# Fast neutrals made before deceleration: limits and scaling

**Premises and neutral fraction.** Singly charged Ge ions enter a straight drift of length $L$ at energy $E_0$ and are then decelerated to $E_1$. The drift points at the wafer and no bend follows it. It holds argon, an ideal gas of uniform density $n=p/(kT)$. Capture of one electron, with cross-section $\sigma$ at $E_0$, changes neither the speed nor the direction of the projectile. No particle is lost, and gas beyond the drift is ignored until the last section. The surviving ion fraction obeys

$$\frac{dF_+}{dx}=-n\sigma F_+,\qquad F_+(0)=1 .$$

Hence the neutral fraction at the end of the drift is

$$f=1-e^{-\tau},\qquad \tau=n\sigma L=\frac{p\sigma L}{kT}.$$

The decelerating field exerts no net force on a neutral in this model, so the fraction $f$ arrives at $E_0$ and the fraction $1-f$ at $E_1$.

**Dimensional analysis: one group needs more than units.** The quantities $n$, $\sigma$ and $L$ contain one unit, length, and so form two independent groups, for instance $n\sigma L$ and $n\sigma^{3/2}$. The rate equation removes the second group, because $n$ and $\sigma$ enter it as a product. Doubling $p$, $\sigma$ or $L$ therefore has the same effect as halving $T$ at fixed pressure and cross-section. In a closed volume $n$ is fixed instead, and $T$ drops out.

**Thin and thick gas.** Expansion at small $\tau$ gives

$$f=\tau-\frac{\tau^2}{2}+\dots,\qquad \frac{\tau}{f}-1=\frac{\tau}{2}+\dots$$

The linear formula $f=\tau$ thus overstates the neutral fraction. At large $\tau$ the ions are the small remainder, $1-f=e^{-\tau}$. The two leading forms, $f=\tau$ and $f=1$, meet at $\tau=1$.

**Numbers for one setting.** Take $E_0=$ 20 keV, $E_1=$ 5 keV, $p=$ 0.001 Pa, $T=$ 300 K and $L=$ 0.5 m, with an assumed $\sigma=$ 0.1 nm². Then $\tau=$ 0.01207 and $f=$ 1.200 %. These and the following numbers belong to the model with that cross-section. Varying one quantity while holding the others at these values gives:

| Varied | Thin side | Thick side | Crossover, $\tau=1$ |
|---|---|---|---|
| $p$ | small $p$, $f\propto p$ | large $p$, $f\to1$ | $kT/(\sigma L)=$ 0.0828 Pa |
| $L$ | small $L$, $f\propto L$ | large $L$, $f\to1$ | $kT/(p\sigma)=$ 41.4 m |
| $\sigma$ | small $\sigma$, $f\propto\sigma$ | large $\sigma$, $f\to1$ | $kT/(pL)=$ 8.28 nm² |
| $T$ | large $T$, $f\propto1/T$ | small $T$, $f\to1$ | $p\sigma L/k$ |

The proportionalities are leading terms. The last row keeps the ideal-gas premise and a fixed $\sigma$.

**Dose: counted ions and uncounted neutrals.** A charge collector at the wafer that registers the ions alone sees $1-f$ of the particles. The neutrals per counted ion are

$$q=\frac{f}{1-f}=e^{\tau}-1=\tau+\frac{\tau^2}{2}+\dots$$

The linear formula understates this ratio, although it overstates $f$. An implant stopped at a counted ion dose $D$ has received a total dose $De^{\tau}$. For $D=$ 10¹⁵ cm⁻², the uncounted neutral dose is 1.21 × 10¹³ cm⁻², all of it at 20 keV.

**Energy contamination: the neutrals' share of the energy.** Let $\rho=E_0/E_1$. The neutrals' share of the kinetic energy delivered to the wafer is

$$g=\frac{fE_0}{fE_0+(1-f)E_1}=\frac{\rho q}{1+\rho q}.$$

For a thin gas,

$$g=\rho\tau\left[1-\left(\rho-\tfrac12\right)\tau+\dots\right].$$

For weak deceleration, $\rho\to1$, the share is $g=f+f(1-f)(\rho-1)+\dots$. For strong deceleration at fixed $q$, it is $g=1-1/(\rho q)+\dots$. The crossover $g=1/2$ lies at $\rho q=1$, or

$$\tau_E=\ln\left(1+\frac1\rho\right).$$

Since $\tau_E<1/\rho$, strong deceleration moves this crossover to thin gas. Here $\rho=$ 4 and $g=$ 4.63 %. Half the energy would come from neutrals at 0.0185 Pa, below the pressure at which $\tau=1$.

The energy share $g$ reaches one half at a lower pressure for $E_1=$ 1 keV than for $E_1=$ 5 keV, and in both cases before the particle fraction $f$ does. The three curves are drawn against the gas pressure, with $E_0=$ 20 keV, $T=$ 300 K, $L=$ 0.5 m and $\sigma=$ 0.1 nm² held fixed.

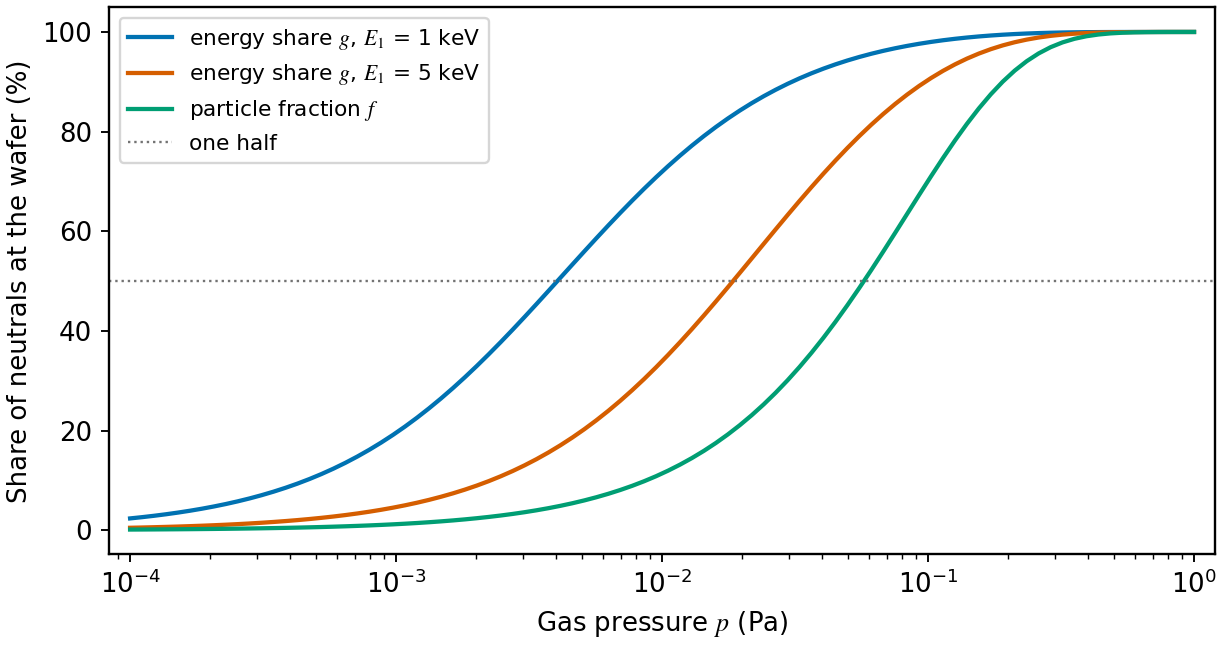

**Reionisation: the return path.** Let a fast neutral lose an electron with cross-section $r\sigma$ and become a singly charged ion again before the decelerating field. Then

$$\frac{df}{d\tau}=1-f-rf,\qquad f_r=\frac{1-e^{-(1+r)\tau}}{1+r}.$$

At small $\tau$, $f_r=\tau-(1+r)\tau^2/2+\dots$, so reionisation first enters at second order. At large $\tau$, $f_r$ approaches $1/(1+r)$, with the correction $-e^{-(1+r)\tau}/(1+r)$. The leading forms meet at $\tau=1/(1+r)$. Small $r$ restores $f$; large $r$ at fixed $\tau$ gives $f_r\approx1/r$. With an assumed $r=$ 0.5, the setting gives $f_r=$ 1.196 %, and the thick-gas ceiling is 66.7 %.

**Neutrals made in the decelerating gap.** Now let the same gas fill a uniform-field gap of length $d$, with the same $\sigma$ at every energy there and $n\sigma(L+d)\ll1$. A neutral born at depth $x$ in the gap keeps an excess energy $(E_0-E_1)(1-x/d)$ over $E_1$. To first order in density, the excess energies from gap and drift have the ratio

$$\frac{n\sigma\int_0^d(1-x/d)\,dx}{n\sigma L}=\frac{d}{2L}.$$

The drift dominates for $d\ll2L$, the gap for $d\gg2L$, and they contribute equally at $d=2L$. For $d=$ 0.05 m the ratio is 5 %.